# The range of a truncated expansion of $r_{12}$

The distance $r_{12}$ between two electrons at radii $r_1$ and $r_2$ from the nucleus, with angle $\theta$ between their position vectors, separates into radial factors times Legendre polynomials $P_l(\cos\theta)$. The series in $l$ is infinite. Cut at $L=1$, it leaves a formula with four terms,

$$r_{12}\approx r_>+\frac{r_<^2}{3r_>}-\left(r_<-\frac{r_<^3}{5r_>^2}\right)\cos\theta ,$$

where $r_<$ and $r_>$ are the smaller and larger radius. Its range of use, and that of longer sums, can be settled at $\theta=0$. All radial factors with $l\ge1$ are negative and $|P_l|\le1$, so the omitted terms add up to their largest magnitude there, just where $r_{12}$ itself is smallest. A relative error that is acceptable at $\theta=0$ is therefore acceptable at every angle.

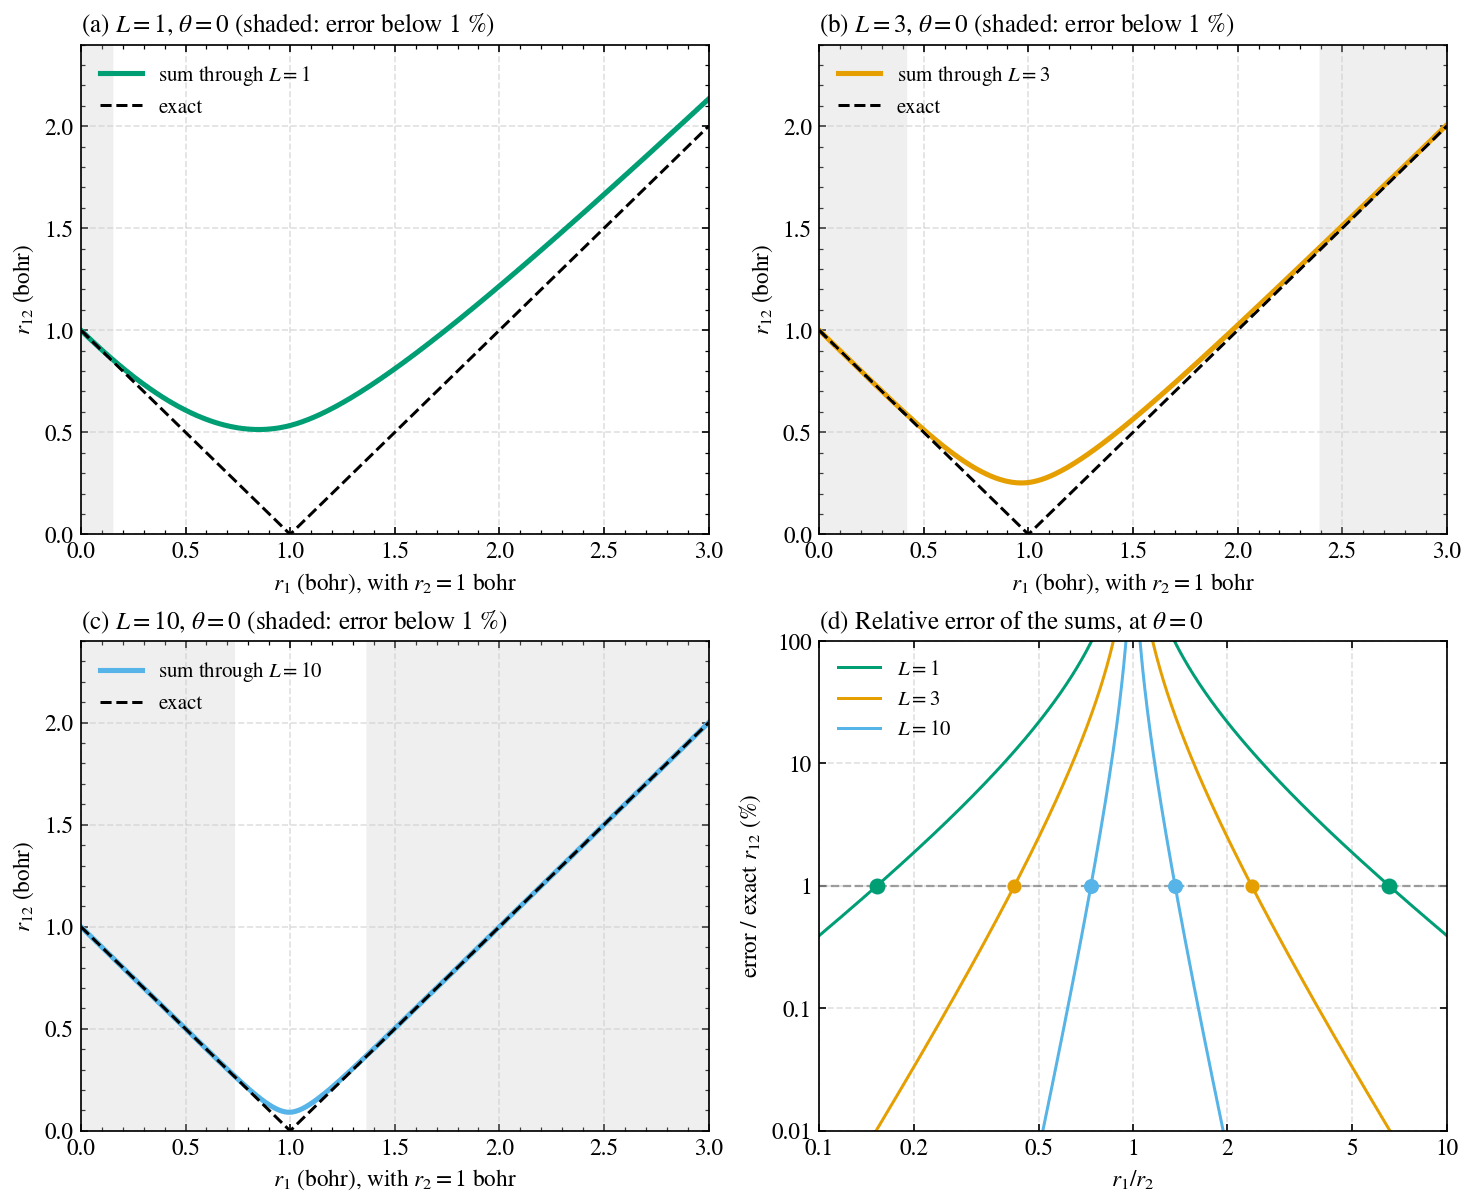

In panels (a) to (c) the truncated sum rounds off the cusp at $r_1=r_2$, and the unshaded gap around it narrows as $L$ grows. Panel (a) has no shaded band on the right because its axis ends too soon; the right-hand teal dot in (d) shows where that band would begin.

The width of the gap follows a simple law. At $\theta=0$ the omitted terms telescope, and with $q=r_</r_>$ the relative error is

$$\varepsilon_L=\frac{1}{1-q}\left[\frac{q^{L+1}}{2L+1}+\frac{q^{L+2}}{2L+3}\right].$$

For $q$ near 1 this becomes $\varepsilon_L\approx e^{-s}/s$, with $s=(L+1)\ln(r_>/r_<)$. Order and radii enter only through $s$, and an error of 1 % corresponds to $s\approx3.39$. The sum through $L$ is thus good to 1 % for

$$\frac{r_<}{r_>}\lesssim \exp\left(-\frac{3.39}{L+1}\right).$$

On the logarithmic axis of (d), the distance from $r_1/r_2=1$ to a dot should then scale as $1/(L+1)$. Measure it with a ruler for orange and for light blue: the predicted ratio is $11/4$.

For $L=3$ the rule gives 0.43, close to the orange dot at 0.42. For $L=1$ it gives 0.18, and the left-hand teal dot shows that this is too generous. The four-term formula should be used only up to the ratio marked by that dot, which confines it to one electron well inside the other.

The rule also prices an extension. To reach $r_</r_>=0.9$ within 1 % requires $L+1\ge3.39/\ln(1/0.9)\approx32.2$, hence $L=32$. Each halving of the remaining gap, measured in $\ln(r_>/r_<)$, costs about twice as many angular terms, and no finite $L$ closes it.